\section*{Lateral spread when the back surface recombines}

I want to know what the reflecting back surface does in the rms-spread result for a hole-collecting n-type silicon pixel. The field-free layer runs from the back surface, $z=0$, to an absorbing depletion edge, $z=d$. A hole is born at depth $z<d$, and $x$ is its displacement along one lateral axis on arrival at the edge. I take a laterally uniform layer, a constant isotropic diffusion coefficient $D$ and no bulk recombination. I replace the reflecting back by one with surface recombination velocity $S$, and set $h=S/D$.

\subsection*{Where the assumption enters}

Lateral and vertical diffusion are independent, so a hole arriving after time $t$ has a Gaussian $x$ of variance $2Dt$, and $e^{ikx}$ averages to $e^{-Dk^2t}$. Let $u(z)$ be the mean of $e^{-Dk^2t}$ over all holes born at $z$, with lost holes counted as zero. It obeys
\begin{equation}
u''=k^2u,\qquad u(d)=1,\qquad u'(0)=h\,u(0).
\end{equation}
The assumption is the last condition with $h=0$: it removes the $\sinh$ solution. Keeping $h$, I get
\begin{equation}
u(z)=\frac{\cosh kz+(h/k)\sinh kz}{\cosh kd+(h/k)\sinh kd}.
\end{equation}
At $k\to0$ this is the collection probability, $(1+hz)/(1+hd)$. Dividing by it restricts the average to collected holes, whose variance $\sigma^2$ follows from
\begin{equation}
\frac{u(z)}{u(z)|_{k\to0}}=1-\tfrac12k^2\sigma^2+\dots
\end{equation}
The numerator of $u$ expands as $1+hz+k^2(z^2/2+hz^3/6)+\dots$, and the denominator likewise with $d$ for $z$. Hence
\begin{equation}
\sigma^2=\frac{d^2+hd^3/3}{1+hd}-\frac{z^2+hz^3/3}{1+hz}.
\end{equation}
For $h=0$ I recover $\sigma=\sqrt{d^2-z^2}$, without $D$.

\subsection*{First correction}

To first order in $h$,
\begin{equation}
\sigma^2\simeq d^2-z^2-\tfrac23h\,(d^3-z^3),
\end{equation}
and the square root gives
\begin{equation}
\sigma\simeq\sqrt{d^2-z^2}\left[1-\frac{h}{3}\,\frac{d^2+dz+z^2}{d+z}\right].
\end{equation}
The spread shrinks. Since $\sigma^2=2D\langle t\rangle$ for collected holes, their mean arrival time shrinks too. The diffusion coefficient has returned, through $h=S/D$.

The last fraction has $z$-derivative $z(2d+z)/(d+z)^2\ge0$. The relative correction therefore grows from $hd/3$ for birth at the back surface towards $hd/2$ as $z\to d$.

\subsection*{Size in the pixel}

I use $d=2~\mu\mathrm{m}$ with two assumed model parameters, $D=10~\mathrm{cm^2/s}$ and $S=5000~\mathrm{cm/s}$. Then $hd=0.100$. For holes born at the back surface:

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\
\hline
$\sigma$, reflecting back & 2.000 $\mu$m\\
$\sigma$, first-order correction & 1.933 $\mu$m\\
$\sigma$, full expression & 1.938 $\mu$m\\
Relative decrease, first order & 3.33\%\\
Relative decrease, full expression & 3.08\%\\
Collection probability & 90.9\%
\end{tabular}
\end{center}

First order slightly overstates the decrease here. Towards the depletion edge the first-order relative decrease approaches 5.00\%. For holes born at the back surface, dropping the reflecting back loses 9.09\% of them and reduces the spread of the rest by 3.08\%.

Compared with the full expression, the first-order spread falls too fast as $S$ grows. Both are plotted for holes born at the back surface, with $d=2~\mu\mathrm{m}$ and $D=10~\mathrm{cm^2/s}$ held fixed. The curves leave the reflecting-back value together and are still close at the tabulated $S=5000~\mathrm{cm/s}$, but they separate clearly at larger $S$, where the full curve flattens.

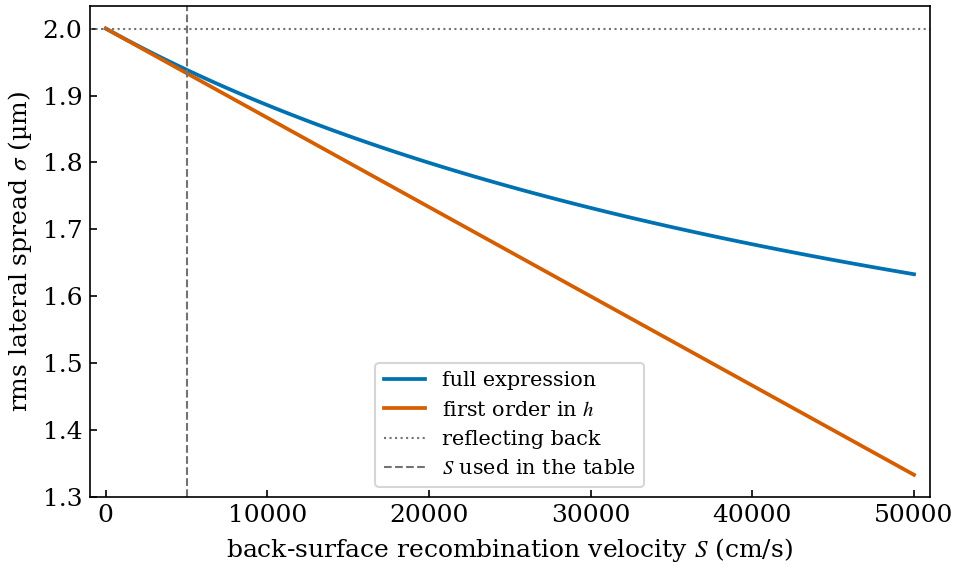

